Dear colleague,

A charge packet at the source end of a trapping cell can fix the saturation current through its own length, with the channel length dropping out. Below I derive that current, the condition under which it holds, and the drain bias you need to reach it.

## Premises and conventions

Take an n-channel transistor of length $L$ and width $W$, with the source at $x=0$ and the drain at $x=L$. Voltages are measured from the source, the drain bias $V_D$ is positive, and $I$ is the magnitude of the channel current. The source is the terminal that supplies the electrons during the read. Reverse read means that the terminals are chosen so that the stored packet adjoins the source.

**1. The packet.** The trapped charge stays fixed during the read and acts on the channel through the threshold alone. It raises the local threshold from $V_{T0}$ to $V_{T0}+d(x)$, where $d=D>0$ for $0\le x<w$ and $d=0$ for $w<x\le L$. With the gate voltage $V_G$, I write

$$u=V_G-V_{T0},\qquad a=u-D,\qquad \ell=L-w .$$

Thus $u$ is the unshifted overdrive, $a$ is the overdrive under the packet, and $\ell$ is the length of the uncharged section. I take $0<w<L$ and $u>D$, so that $a>0$.

**2. Gradual channel.** The mobile charge at each point is set by the local voltages. Let $V(x)$ be the channel potential, meaning the electron quasi-Fermi potential, with $V(0)=0$ and $V(L)=V_D$. The magnitude of the mobile charge per unit area is

$$Q=C\,\max\bigl(u-d-V,\;0\bigr), \tag{1}$$

where $C$ is the capacitance per unit area of the whole gate stack. In this law the depletion charge does not depend on $V$, and there is no mobile charge below threshold.

**3. Transport.** The mobility $\mu$ is constant, and

$$I=\mu W Q\,\frac{dV}{dx}. \tag{2}$$

The state is steady, with no gate current and no generation or recombination, so $I$ is the same at every $x$. Neither the contacts nor the threshold step add a resistance of their own.

**4. Pinch-off.** Where $Q$ vanishes, $V$ may rise across a layer of zero length. Elsewhere $V$ is continuous. The lengths $w$ and $\ell$ therefore do not change with bias.

By (2), $V$ does not fall along the channel. Within either section, a charge that has reached zero therefore stays zero up to the end of that section. A finite length without charge cannot carry a current, so a pinch-off layer must sit at the drain end of its section. I count a layer at $x=w$ as part of the packet section and denote by $V_1$ the potential just beyond it, at the entrance of the uncharged section.

## Integration over the two sections

Introduce a reduced current and an auxiliary function,

$$j=\frac{2I}{\mu CW},\qquad F(y)=\begin{cases}y^2,& y>0,\\ 0,& y\le 0.\end{cases}$$

Since $F'(y)=2\max(y,0)$, equations (1) and (2) combine, within a section of constant $d$, into

$$j\,dx=2\max(u-d-V,0)\,dV=-\,dF(u-d-V). \tag{3}$$

A pinch-off layer contributes nothing to either side: its length is zero, and $F$ is zero throughout it. We can therefore integrate (3) over a whole section whether or not that section is pinched off.

Under the packet, $V$ runs from $0$ to $V_1$ and $u-d=a$, which gives

$$jw=a^2-F(a-V_1). \tag{4}$$

In the uncharged section, $V$ runs from $V_1$ to $V_D$ and $d=0$, which gives

$$j\ell=F(u-V_1)-F(u-V_D). \tag{5}$$

These are two equations for the two unknowns $j$ and $V_1$.

For an empty cell, $D=0$ and $a=u$. Adding (4) and (5) then eliminates $V_1$ and leaves $jL=u^2-F(u-V_D)$. For $V_D\ge u$ the empty cell thus carries the saturation current

$$I_0=\frac{\mu CW\,u^2}{2L}, \tag{6}$$

which will serve as our reference.

## The solution is unique

The two sections carry the same current, so $V_1$ is a zero of

$$G(V_1)=\frac{a^2-F(a-V_1)}{w}-\frac{F(u-V_1)-F(u-V_D)}{\ell}. \tag{7}$$

Let $V_m$ be the smaller of $u$ and $V_D$. At $V_1=0$ the first fraction vanishes and the second is positive, so $G(0)<0$. For $V_1\ge V_m$ the first fraction is positive and the second is zero or negative, so $G>0$. Between $0$ and $V_m$ the first fraction does not decrease and the second strictly decreases, so $G$ strictly increases.

Since $G$ is continuous, it has one zero and no other for $V_1\ge0$. It is negative below that zero and positive above it. Each drain bias therefore determines one value of $V_1$ and, through (4), one current.

## The packet-limited current

Because $F$ is never negative, (4) bounds the current at every drain bias:

$$j\le\frac{a^2}{w}.$$

Equality holds if and only if $V_1\ge a$, that is, when the channel is pinched off at the inner edge of the packet. It remains to find when the zero of $G$ lies at or above $a$. By the sign pattern just established, this happens if and only if $G(a)\le0$.

Put $V_1=a$ in (7) and use $u-a=D$. The requirement becomes

$$\frac{a^2}{w}\le\frac{D^2-F(u-V_D)}{\ell}.$$

Multiplying by $\ell$ and rearranging separates the drain bias from the other quantities:

$$F(u-V_D)\le S,\qquad S=D^2-\frac{\ell}{w}\,a^2. \tag{8}$$

If $S<0$, no drain bias satisfies (8), since its left side cannot be negative. If $S\ge0$, it is satisfied for every $V_D\ge u$, where the left side is zero. For $V_D<u$ it is satisfied when $u-V_D\le\sqrt S$. The two ranges join into $V_D\ge u-\sqrt S$.

Restoring $I=\mu CWj/2$ gives the result. Under premises 1 to 4, with $u>D$, the current takes the value

$$\boxed{I_P=\frac{\mu CW\,(u-D)^2}{2w}} \tag{9}$$

if and only if both

$$\frac{D^2}{L-w}\ge\frac{(u-D)^2}{w} \tag{10}$$

and

$$V_D\ge V_{\rm sat}=u-\sqrt{D^2-\frac{L-w}{w}\,(u-D)^2}. \tag{11}$$

Condition (10) compares what the two sections can carry. When the packet edge just pinches off, the potential there is $a$, and the mobile charge on the uncharged side of the step is $C(u-a)=CD$. By (5), the largest reduced current the uncharged section can pass from that entrance potential is $D^2/\ell$. This must be at least the $a^2/w$ that the pinched-off packet delivers.

Since $0\le S<D^2$, the saturation bias obeys $a<V_{\rm sat}\le u$. Of this bias, $a$ falls across the packet and $D-\sqrt S$ drives the current through the rest of the channel.

## Where the extra drain bias goes

Integrating (3) from the source to a point $x<w$, with $j=a^2/w$, gives $(a-V)^2=a^2(1-x/w)$. Hence

$$V(x)=a\left(1-\sqrt{1-x/w}\right),\qquad Q(x)=Ca\sqrt{1-x/w}.$$

This profile is the same for all $V_D\ge V_{\rm sat}$. The potential beyond the packet does change, and (5) gives it as

$$V_1=u-\sqrt{\frac{\ell a^2}{w}+F(u-V_D)}. \tag{12}$$

The pinch-off layer at $x=w$ takes up the difference $V_1-a$. By (12) this difference is zero at $V_{\rm sat}$ and grows to $D-a\sqrt{\ell/w}$ at $V_D=u$. For larger $V_D$ it stays at that value, and the excess $V_D-u$ falls across a second pinch-off layer at the drain.

## The current when the packet is not pinched off

Write $r=F(u-V_D)$ and suppose that (8) fails, so that $r>S$. Then $q=a-V_1$ is positive and $u-V_1=q+D$. Equations (4) and (5) read

$$jw=a^2-q^2,\qquad j\ell=(q+D)^2-r .$$

Eliminating $j$ and using $w+\ell=L$ gives

$$Lq^2+2wDq+w(S-r)=0 .$$

The constant term is negative, so there is one positive root. That root and the current are

$$q=\frac{\sqrt{w^2D^2+Lw\,(r-S)}-wD}{L},\qquad I=I_P\left(1-\frac{q^2}{a^2}\right). \tag{13}$$

If (10) holds, (13) describes the output curve below $V_{\rm sat}$. As $V_D$ rises to $V_{\rm sat}$, $r$ falls to $S$ and $q$ falls to zero, so the current joins $I_P$ continuously.

If (10) fails, $S$ is negative and $q$ remains positive even at $r=0$. The current then saturates at $V_D=u$, by pinch-off at the drain, at a value below $I_P$.

## What to read from your curves

Taking the square root of (10) turns it into a window of gate overdrive,

$$D<u\le u^*,\qquad u^*=D\left(1+\sqrt{\frac{w}{L-w}}\right). \tag{14}$$

A drain bias of at least $u^*$ satisfies (11) throughout this window, because $V_{\rm sat}\le u\le u^*$. Within the window, (9) gives

$$\sqrt{I_P}=\sqrt{\frac{\mu CW}{2w}}\;\bigl(V_G-V_{T0}-D\bigr).$$

By (6), the saturated empty cell gives a straight line too, with $L$ in place of $w$ and with its intercept at $V_{T0}$. If you plot $\sqrt I$ against $V_G$ for both states, the shift of the intercept is $D$. The slope for the charged cell divided by that for the empty cell is $\sqrt{L/w}$. The product $\mu CW$ cancels in this ratio, so the two lines give $w$ once $L$ is known.

## A numerical illustration

Take a model nitride cell with $L$ = 500 nm, holding a packet of length $w$ = 50 nm with a local shift $D$ = 2 V, read at an overdrive $u$ = 2.5 V. For the scale of the current I assume a mobility of 200 cm²/(V s), a stack capacitance of 0.0025 F/m² and a width of 200 nm. The currents below belong to this model; the voltages and current ratios do not depend on the three assumed values.

The overdrive under the packet is $a$ = 0.500 V, and the uncharged section is 450 nm long. The left side of (10) is 8.89 V²/µm and the right side is 5 V²/µm, so the condition is met. Equivalently, the overdrive lies inside the window (14), which ends at $u^*$ = 2.67 V.

Equation (8) gives $S$ = 1.75 V², and (11) and (9) then give

$V_{\rm sat}$ = 1.18 V and $I_P$ = 25 µA.

The output curve follows from (13) below $V_{\rm sat}$, and from (9) and (12) at and above it:

| $V_D$ (V) | $V_1$ (V) | $I$ (µA) | Pinch-off |
|---|---|---|---|
| 0.50 | 0.185 | 15.1 | none |
| 1.00 | 0.400 | 24.0 | none |
| 1.18 | 0.500 | 25.0 | onset at the packet edge |
| 2.00 | 0.919 | 25.0 | packet edge |
| 3.00 | 1.000 | 25.0 | packet edge and drain |

At the same gate voltage the empty cell saturates at $I_0$ = 62.5 µA. With both states in saturation, the packet therefore lowers your read current to the fraction $I_P/I_0=(L/w)(a/u)^2$ = 0.400 of its empty value.

The channel current $I$ of the charged cell, from (13) and (9), is plotted against $V_D$ for four channel lengths, with $w$ = 50 nm, $D$ = 2 V and $u$ = 2.5 V held fixed. The three channels shorter than 850 nm satisfy (10) and reach the same plateau $I_P$ = 25 µA, although a longer one needs more drain bias to get there. The longest channel, with $L$ = 1500 nm, violates (10) and saturates only at $V_D=u$, at a current below $I_P$.

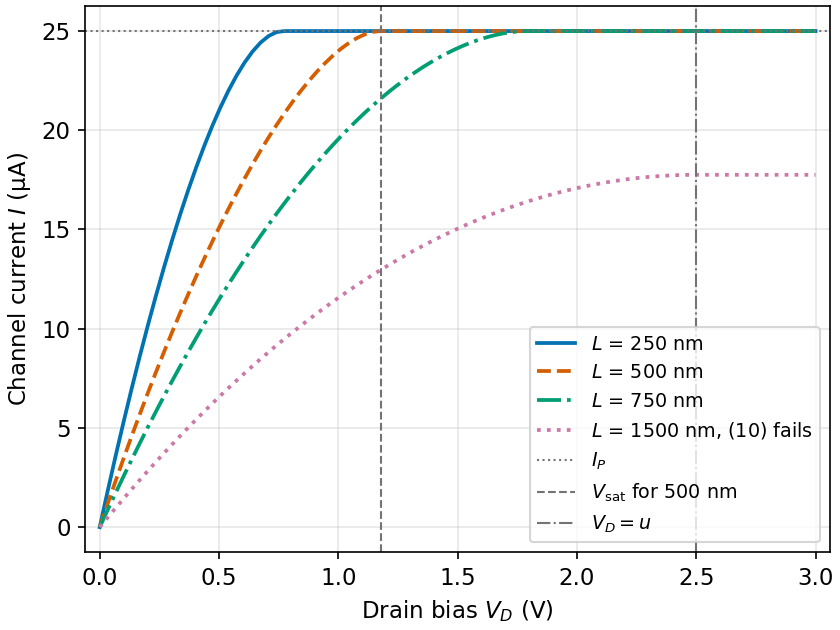

